# A plasmon mode after the loss of a core electron

Remove an electron suddenly from a deep atomic level, and the other electrons start to move in response to the hole. Let one collective oscillation, a plasmon mode, carry the whole response. It is a harmonic oscillator whose quanta are bosons of energy $\omega_p$, and the hole pulls on it with a constant force of strength $g$. We follow this oscillator from the moment of removal, when it holds no boson. The parameters are round model values, not those of a material.

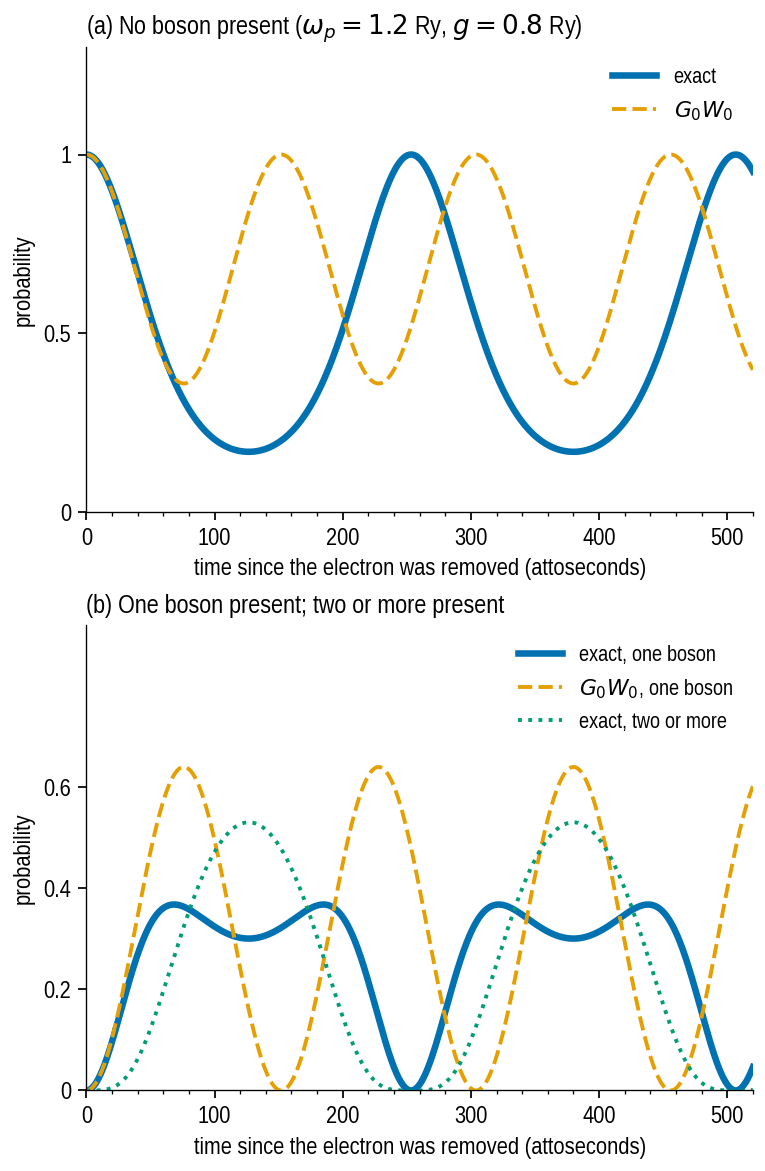

Start with the solid curve in (a), the probability that the oscillator is still empty. It falls, flattens out, and then climbs all the way back to 1. A mass attached to an unstretched vertical spring does the same when you let it go: it sinks past its equilibrium position, then returns to where it started. Gravity pulls on it with a constant force, which moves the equilibrium position but leaves the frequency unchanged.

Halfway through the cycle the oscillator is farthest from its starting point. How many bosons does it hold there? For an oscillator displaced in this way, the boson number follows a Poisson distribution, so the mean number is $\bar n=P_1/P_0$. Divide the height of the solid curve in (b) by that of the solid curve in (a), both at the halfway time, and you find $\bar n\approx1.8$. The Poisson probability $P_1=\bar n e^{-\bar n}$ is largest at $\bar n=1$. The oscillator passes this value once on the way out and once on the way back, which gives the solid curve in (b) its two humps. In the dip between them, the dotted curve shows where the probability has gone.

The dashed curves follow the same oscillator in the approximation called $G_0W_0$, which in this model allows at most one boson at a time. With the higher states closed, probability can only pass back and forth between zero bosons and one, and the oscillator is empty again too early.

The return time reveals the energy levels. States whose energies differ by $\Delta E$ come back into step after

$$T=\frac{h}{\Delta E},\qquad h\approx 304\ \text{Ry}\cdot\text{as}.$$

Read the first return of the solid curve in (a) and divide 304 by it: the result is the boson energy printed above the panel. The levels of the full oscillator keep their spacing $\omega_p$, however hard the hole pulls. The dashed curve gives about 2.0 Ry instead, in agreement with the splitting of two coupled levels, $\sqrt{\omega_p^2+4g^2}$. This spacing does depend on the pull. **An oscillator under a constant force keeps its even ladder of levels only if it may climb the whole ladder.**